\section*{Isotope dilution for copper in a wafer-surface droplet}

Isotope dilution finds an unknown amount of an element from one measured isotope ratio and one known amount of added spike. Here a droplet has collected the copper from one face of a wafer, and a spike enriched in $^{65}$Cu has been added to it. We want the number $N_x$ of copper atoms taken from the wafer and the areal density $\sigma = N_x/S$, where $S$ is the scanned area.

\subsection*{Conventions and data}

Isotope $a$ is $^{63}$Cu and isotope $b$ is $^{65}$Cu. The index $s$ stands for the spike and $x$ for the sample, which is the copper from the wafer. The symbols $A$ and $B$ are isotopic mole fractions: of all copper atoms in a material, the fraction $A$ is $^{63}$Cu and the fraction $B$ is $^{65}$Cu, with $A+B=1$. The atomic masses are $m_a$ and $m_b$. The measured ratio
\begin{equation}
R = \frac{n_a}{n_b}
\label{eq:R}
\end{equation}
is a ratio of numbers of atoms in the spiked droplet. It is taken as already corrected for background, for interfering ions and for the unequal response of the spectrometer to the two isotopes.

Four premises hold throughout.
\begin{enumerate}
\item All copper in the droplet comes from the wafer or from the spike.
\item All copper on the scanned area enters the droplet.
\item Spike and sample copper are fully mixed, in the same chemical forms, before any of the solution is lost.
\item Any later loss removes the same fraction of both isotopes.
\end{enumerate}

The mole fractions of the sample are assumed parameters of a model contamination. The other entries are data of the exercise.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Atomic mass $m_a$ & 62.93 amu \\
Atomic mass $m_b$ & 64.93 amu \\
Sample, $A_x$ and $B_x$ (assumed) & 0.69 and 0.31 \\
Spike, $A_s$ and $B_s$ & 0.01 and 0.99 \\
Mass of spike copper $M_s$ & 0.800 ng \\
Measured ratio $R$ & 0.500 \\
Radius of the scanned disc & 150 mm \\
\hline
\end{tabular}
\end{center}

The mean atomic masses of the two coppers are
\begin{equation}
\mu_s = A_s m_a + B_s m_b, \qquad \mu_x = A_x m_a + B_x m_b ,
\label{eq:mu}
\end{equation}
which gives $\mu_s$ = 64.91 amu and $\mu_x$ = 63.55 amu. The ratio of the isotope masses is written $\rho = m_a/m_b$; it is smaller than 1.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} A tilde marks each wrong result.

The spike is stated as a mass, so the attempt does all its bookkeeping in mass. It first turns the mole fractions into mass fractions,
\begin{equation}
\alpha_s = \frac{A_s m_a}{\mu_s}, \quad
\beta_s = \frac{B_s m_b}{\mu_s}, \quad
\alpha_x = \frac{A_x m_a}{\mu_x}, \quad
\beta_x = \frac{B_x m_b}{\mu_x} .
\label{eq:w}
\end{equation}
With the data above, the spike has $\beta_s$ = 0.9903 and the sample has $\beta_x$ = 0.3167. The droplet then holds the mass $\alpha_s M_s + \alpha_x \tilde M_x$ of $^{63}$Cu and the mass $\beta_s M_s + \beta_x \tilde M_x$ of $^{65}$Cu. The attempt sets the quotient of these masses equal to the measured ratio:
\begin{equation}
R = \frac{\alpha_s M_s + \alpha_x \tilde M_x}{\beta_s M_s + \beta_x \tilde M_x}
\qquad \mbox{(wrong)} .
\label{eq:bad}
\end{equation}
Solving for the unknown mass gives
\begin{equation}
\tilde M_x = M_s\,\frac{\alpha_s - R\,\beta_s}{R\,\beta_x - \alpha_x}
\qquad \mbox{(wrong)} .
\label{eq:badresult}
\end{equation}
The attempt finds $\tilde M_x$ = 0.740 ng. Division by $\mu_x$ and by the scanned area turns this into $\tilde\sigma$ = 99.2 atoms per $\mu$m$^2$.

\subsection*{The symptom}

Put the answer back into the droplet and count atoms. The spike contributes $N_s = M_s/\mu_s$ atoms and the sample, according to the attempt, $\tilde N_x = \tilde M_x/\mu_x$. The droplet should then show the ratio
\begin{equation}
\tilde R = \frac{N_s A_s + \tilde N_x A_x}{N_s B_s + \tilde N_x B_x} .
\label{eq:back}
\end{equation}
The data give $\tilde R$ = 0.5159, whereas the measured ratio was 0.5000. The answer does not reproduce the reading from which it was calculated.

The size of the mismatch points to its cause. The quotient $\tilde R/R$ is 1.0318, and $m_b/m_a$ is 1.0318. The two agree, so a ratio of isotope masses has gone astray.

A droplet with spike and no sample gives a second symptom. Its ratio is $R = A_s/B_s$, and a correct equation must return zero sample copper. Equation~(\ref{eq:badresult}) returns instead
\begin{equation}
\tilde M_0 = M_s\,\frac{\mu_x}{\mu_s}\,
\frac{(1-\rho)\,A_s B_s}{\rho A_x B_s - A_s B_x} ,
\label{eq:blank}
\end{equation}
which is 0.362 pg for the present spike. The attempt finds copper where there is none.

\subsection*{The faulty line}

The fault is in equation~(\ref{eq:bad}). Its left side is a ratio of numbers of atoms, by definition~(\ref{eq:R}). Its right side is a ratio of masses, because it is built from mass fractions. A mass of isotope $a$ is $n_a m_a$ and a mass of isotope $b$ is $n_b m_b$, so the ratio of masses is
\begin{equation}
\frac{n_a m_a}{n_b m_b} = \rho R ,
\label{eq:massratio}
\end{equation}
and not $R$. Both sides of~(\ref{eq:bad}) are pure numbers, so a check of units does not reveal the fault.

Equation~(\ref{eq:w}) is a correct conversion, and the mass bookkeeping before~(\ref{eq:bad}) is correct too. The slip is to use mass fractions in a place where the measured quantity requires isotopic mole fractions.

\subsection*{The mended derivation}

Count atoms from the start. The known mass of spike copper is converted once, with the mean atomic mass of the spike:
\begin{equation}
N_s = \frac{M_s}{\mu_s} .
\label{eq:Ns}
\end{equation}
This gives 12.3 pmol of spike copper. After mixing, the droplet contains
\begin{equation}
n_a = N_s A_s + N_x A_x, \qquad n_b = N_s B_s + N_x B_x .
\label{eq:balance}
\end{equation}
The ratio of these numbers is the measured one:
\begin{equation}
R = \frac{N_s A_s + N_x A_x}{N_s B_s + N_x B_x} .
\label{eq:good}
\end{equation}
Multiply by the denominator and collect the terms with $N_x$ on one side:
\begin{equation}
N_x\,(R B_x - A_x) = N_s\,(A_s - R B_s) .
\end{equation}
For $R B_x \neq A_x$ this yields the isotope dilution equation,
\begin{equation}
N_x = N_s\,\frac{A_s - R B_s}{R B_x - A_x} .
\label{eq:ID}
\end{equation}

\paragraph{Signs.} Equation~(\ref{eq:good}) can be read as a weighted mean of $A_s/B_s$ and $A_x/B_x$, with weights $N_s B_s$ and $N_x B_x$. The spike is richer in $^{65}$Cu than the sample, so for positive amounts
\begin{equation}
\frac{A_s}{B_s} < R < \frac{A_x}{B_x} .
\label{eq:range}
\end{equation}
The limits are 0.0101 and 2.23 here, and the reading lies between them. Numerator and denominator of~(\ref{eq:ID}) are then both negative, and $N_x$ is positive. A ratio outside these limits contradicts the premises or the data.

\paragraph{Losses.} Suppose that a fraction $k$ of the mixed droplet reaches the spectrometer. Both numbers in~(\ref{eq:balance}) are multiplied by $k$, and $k$ cancels in~(\ref{eq:good}). Loss after equilibration therefore leaves $N_x$ unchanged. Loss before the spike is mixed in behaves differently. If premise 2 is dropped and a fraction $g$ of the wafer's copper enters the droplet, $N_x$ is replaced by $g N_x$ in~(\ref{eq:balance}), while $N_s$ stays as it was. Equation~(\ref{eq:ID}) then returns $g N_x$. The spike corrects for what happens after mixing, and not for copper left on the wafer.

\paragraph{Result.} With the data of the table, the sample copper is $N_x$ = 11.2 pmol. Its mass is $M_x = \mu_x N_x$ = 0.710 ng, and its areal density is $\sigma$ = 95.2 atoms per $\mu$m$^2$. Put back into~(\ref{eq:good}), this amount returns the ratio 0.5000, equal to the reading. For a droplet with spike alone, the numerator of~(\ref{eq:ID}) vanishes and the result is zero, as it must be.

\paragraph{The same result in masses.} Bookkeeping in mass is allowed if the ratio is converted as well. With~(\ref{eq:massratio}) on the left side of the mass balance,
\begin{equation}
M_x = M_s\,\frac{\alpha_s - \rho R\,\beta_s}{\rho R\,\beta_x - \alpha_x} .
\label{eq:IDmass}
\end{equation}
This gives 0.710 ng, the same mass as before. Mass fractions go with a mass ratio, and mole fractions go with an atom ratio.

\paragraph{A certificate in mass fractions.} If a spike certificate states $\alpha_s$ and $\beta_s$, divide each by its isotope mass and normalise:
\begin{equation}
B_s = \frac{\beta_s/m_b}{\alpha_s/m_a + \beta_s/m_b}, \qquad A_s = 1 - B_s .
\label{eq:convert}
\end{equation}
The mass fraction $\beta_s$ = 0.9903 found above returns $B_s$ = 0.9900, and this is the number that belongs in~(\ref{eq:ID}).

\subsection*{The size of the error}

In the present setting the wrong mass is too high by 4.20\,\%. The areal density is overstated by the same percentage, which amounts to 4.00 atoms per $\mu$m$^2$.

A general expression shows how this depends on the reading. Insert~(\ref{eq:w}) into~(\ref{eq:badresult}) and divide by $\mu_x$:
\begin{equation}
\tilde N_x = N_s\,\frac{A_s - (R/\rho) B_s}{(R/\rho) B_x - A_x} .
\label{eq:shift}
\end{equation}
This is the correct equation with $R/\rho$ in place of $R$. The slip acts like a ratio that has been read too high by the factor $m_b/m_a$, which explains the mismatch found by counting atoms.

Now define $\varepsilon = \tilde N_x/N_x - 1$ and $\Delta = A_x B_s - A_s B_x$. Dividing~(\ref{eq:shift}) by~(\ref{eq:ID}) gives
\begin{equation}
1+\varepsilon = \frac{(R B_s - \rho A_s)(A_x - R B_x)}{(\rho A_x - R B_x)(R B_s - A_s)} .
\end{equation}
Subtract 1 and expand the products in the numerator. The terms $R^2 B_s B_x$ and $\rho A_s A_x$ cancel, and what remains is
\begin{equation}
\varepsilon = \frac{(1-\rho)\,R\,\Delta}{(R B_s - A_s)(\rho A_x - R B_x)} .
\label{eq:eps}
\end{equation}
By~(\ref{eq:range}), $\Delta$ is positive. The error is therefore positive for $A_s/B_s < R < \rho A_x/B_x$. As $R$ approaches either end of this interval, $\varepsilon$ grows without bound. Between $\rho A_x/B_x$ and $A_x/B_x$ the wrong equation returns a negative amount of copper.

The next table evaluates both equations for several readings.

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ & $N_x/N_s$ & $\tilde N_x/N_s$ & $\varepsilon$ in \% \\
\hline
0.05 & 0.0586 & 0.0609 & 4.06 \\
0.15 & 0.215 & 0.223 & 3.65 \\
0.50 & 0.907 & 0.945 & 4.20 \\
1.00 & 2.58 & 2.73 & 5.96 \\
2.00 & 28.1 & 40.4 & 43.6 \\
\hline
\end{tabular}
\end{center}

\paragraph{The smallest error.} Divide numerator and denominator of~(\ref{eq:eps}) by $R$. The denominator becomes
\begin{equation}
\rho A_x B_s + A_s B_x - \left( B_s B_x R + \frac{\rho A_s A_x}{R} \right) .
\end{equation}
The bracket is smallest where its two terms are equal, so the error is smallest at
\begin{equation}
R_* = \sqrt{\frac{\rho A_s A_x}{B_s B_x}}, \qquad
\varepsilon_* = \frac{(1-\rho)\,\Delta}{\left(\sqrt{\rho A_x B_s}-\sqrt{A_s B_x}\right)^2} .
\label{eq:min}
\end{equation}
For the present spike and sample, $R_*$ = 0.148 and $\varepsilon_*$ = 3.65\,\%. A better choice of spike amount can reduce the error to this value and no further.

\paragraph{A lower bound.} The identity
\begin{eqnarray}
\lefteqn{\rho R \Delta - (R B_s - A_s)(\rho A_x - R B_x)} \nonumber \\
& = & R B_x (R B_s - A_s) + \rho A_s (A_x - R B_x)
\label{eq:bound}
\end{eqnarray}
has a positive right side within the limits~(\ref{eq:range}). Where $\varepsilon$ is positive, it follows that $\varepsilon > (1-\rho)/\rho = m_b/m_a - 1$. For copper with a $^{65}$Cu spike this bound is 3.18\,\%. The relative error in the amount thus exceeds the relative difference of the isotope masses.

The measured ratio $R$ is varied in the plot of $\varepsilon$, with the isotopic compositions held at $B_s$ = 0.99 and $A_x$ = 0.69. The error has a broad minimum at $R_*$ = 0.148 and rises steeply towards both ends of the range. Even at the minimum it stays above the bound $m_b/m_a - 1$.

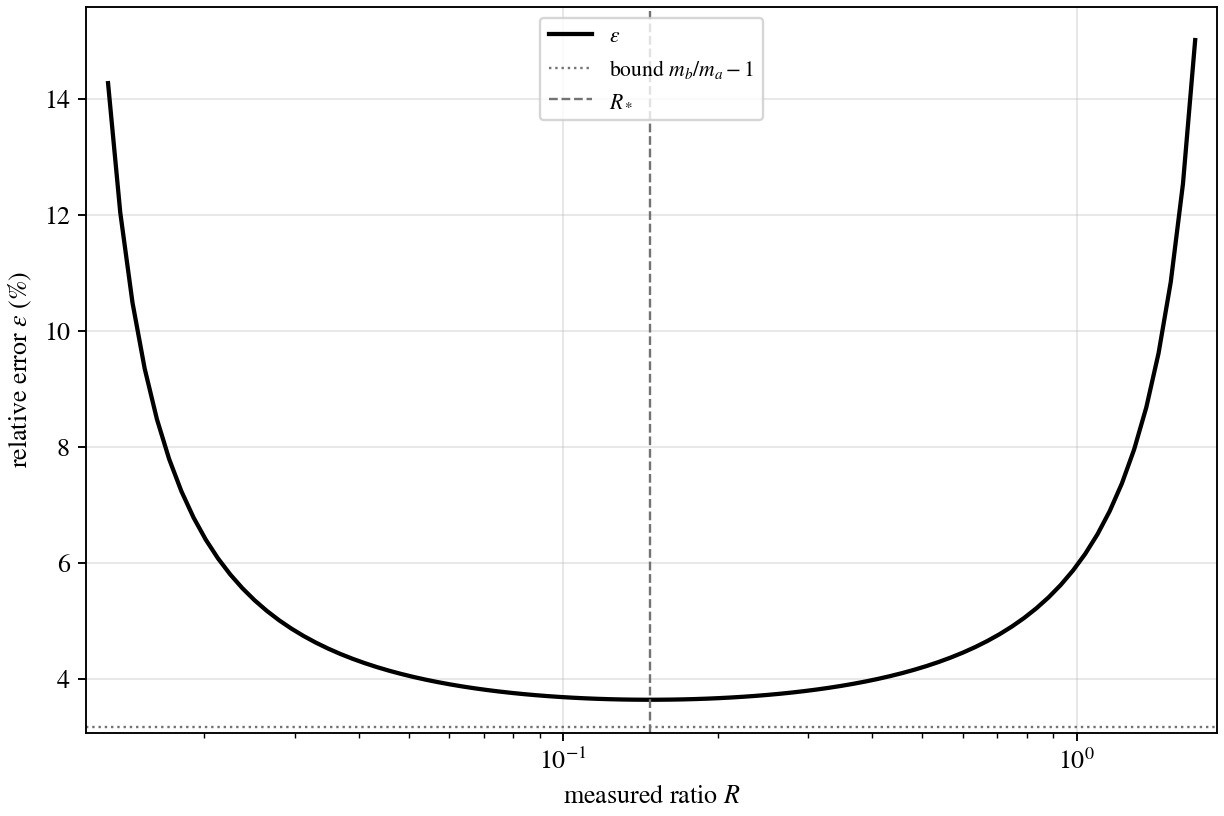

\paragraph{A test with two spike amounts.} Take a second droplet with the same wafer copper and 0.1 times the spike. By~(\ref{eq:good}) its ratio is 1.65. The wrong equation now gives 0.806 ng, against 0.740 ng for the first droplet, although both hold the same 0.710 ng from the wafer. Equation~(\ref{eq:ID}) returns the same amount for both. Here the disagreement between the two droplets shows, without a reference sample, that something in the evaluation or its data is wrong.

\paragraph{A half-mended version.} Suppose that $N_s$ is correctly computed from~(\ref{eq:Ns}) but is then multiplied by the quotient of mass fractions in~(\ref{eq:badresult}). The outcome is $(\mu_x/\mu_s)\,\tilde N_x$. Since $\mu_x < \mu_s$, the extra factor offsets part of the error, and 2.02\,\% remains. The smaller deviation is a partial cancellation of two faults. The cure is the same: mole fractions $A$ and $B$ with the atom ratio $R$.

\subsection*{Order of work}

\begin{enumerate}
\item Write down whether $R$ is $^{63}$Cu/$^{65}$Cu or its inverse, and that it counts atoms.
\item Convert any mass fractions to mole fractions with~(\ref{eq:convert}).
\item Convert the spike mass to $N_s$ with~(\ref{eq:Ns}).
\item Check that $R$ lies within~(\ref{eq:range}), then apply~(\ref{eq:ID}).
\item Put $N_x$ back into~(\ref{eq:good}) and compare with the reading.
\item Convert $N_x$ to a mass with $\mu_x$, or to an areal density with $S$.
\end{enumerate}